**How a laminar gas curtain responds to flow, gap and pressure**

Nitrogen flows at mean speed U = 0.4 m/s between parallel walls a distance H = 3 mm apart, and dilute diethylzinc diffuses against it. The diffusivity is an assumed D = 0.1 cm²/s. The walls are stationary and inert, and the flow is isothermal, laminar and fully developed.

**Question.** How does the leakage over L = 1 mm respond when (a) U is doubled, (b) H is doubled at fixed U, (c) H is doubled at fixed volume flow per unit width, or (d) the pressure is halved at fixed molar flow and temperature? Take L between two stations where the slowest-decaying mode carries the contamination.

**The decay law**

Let x point upstream and y measure the distance from one wall. The gas velocity is −u(y) along x, with u = 6Uy(H − y)/H². Inserting c = f(y) exp(−mx) into the steady transport equation gives

f″ = (mu/D − m²) f, with f′ = 0 at both walls.

For Pe = UH/D ≫ 1, seek a mode confined near a wall. There u ≈ γy, with wall shear rate γ = 6U/H. The solution that decays away from the wall is

f = Ai(κy − a), with κ³ = γm/D and aκ² = m².

Zero wall flux requires Ai′(−a) = 0. The smallest root, a = 1.019, gives the slowest decay. Eliminating κ yields

m = a^(3/4) √(γ/D), or mH = 2.48 √Pe.

The layer thickness 1/κ = √a/m is then of order H/√Pe, which is consistent with the linear velocity profile. For plug flow, a uniform f gives m = U/D, or mH = Pe.

**Prediction by reasoning**

The contamination advances through the slow gas at the walls, so γ/D governs the response.

(a) Doubling U doubles γ. The decay steepens and leakage falls.

(b) Doubling H at fixed U halves γ. Leakage rises, although the plug-flow rate U/D would stay the same.

(c) At fixed volume flow per unit width, doubling H also halves U. The shear rate falls to one quarter, so leakage rises more than in (b).

(d) For an ideal gas at fixed molar flow, halving the pressure doubles U. With D inversely proportional to pressure, D doubles too. Thus γ/D and the leakage stay the same.

**Calculation**

Initially Pe = 120 and m = 9.07 mm⁻¹. The transmitted fraction is exp(−mL).

| Condition | m / initial m | exp(−mL) |
|---|---|---|
| Initial | 1 | 1.15 × 10⁻⁴ |
| (a) U doubled | √2 | 2.69 × 10⁻⁶ |
| (b) H doubled, U fixed | 1/√2 | 0.00164 |
| (c) H doubled, volume flow fixed | 1/2 | 0.0107 |
| (d) Pressure halved, molar flow fixed | 1 | 1.15 × 10⁻⁴ |

Leakage changes by factors of 0.0234 in (a), 14.2 in (b), 93.2 in (c) and 1 in (d). These are results of the model with the assumed D.

Widening the gap raises the leakage more at fixed volume flow than at fixed U, over the whole range from the initial state to a doubled gap. The curves show exp(−mL) from the asymptotic decay law as each condition changes by a factor s, with L = 1 mm and the initial values U = 0.4 m/s, H = 3 mm and D = 0.1 cm²/s. Raising U lowers the leakage, while reducing the pressure at fixed molar flow and temperature leaves it unchanged.

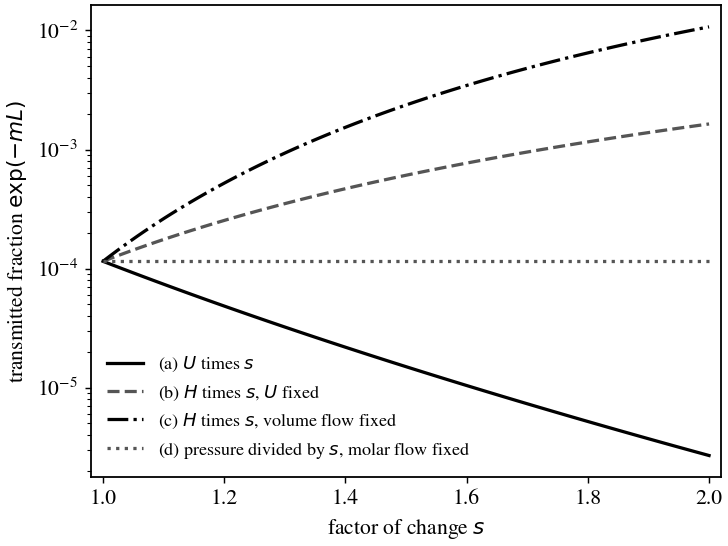

As a check on the linear profile, a finite-difference solution with the full parabola at Pe = 122 gives mH/√Pe = 2.43. This lies 2.1 % below the asymptotic coefficient.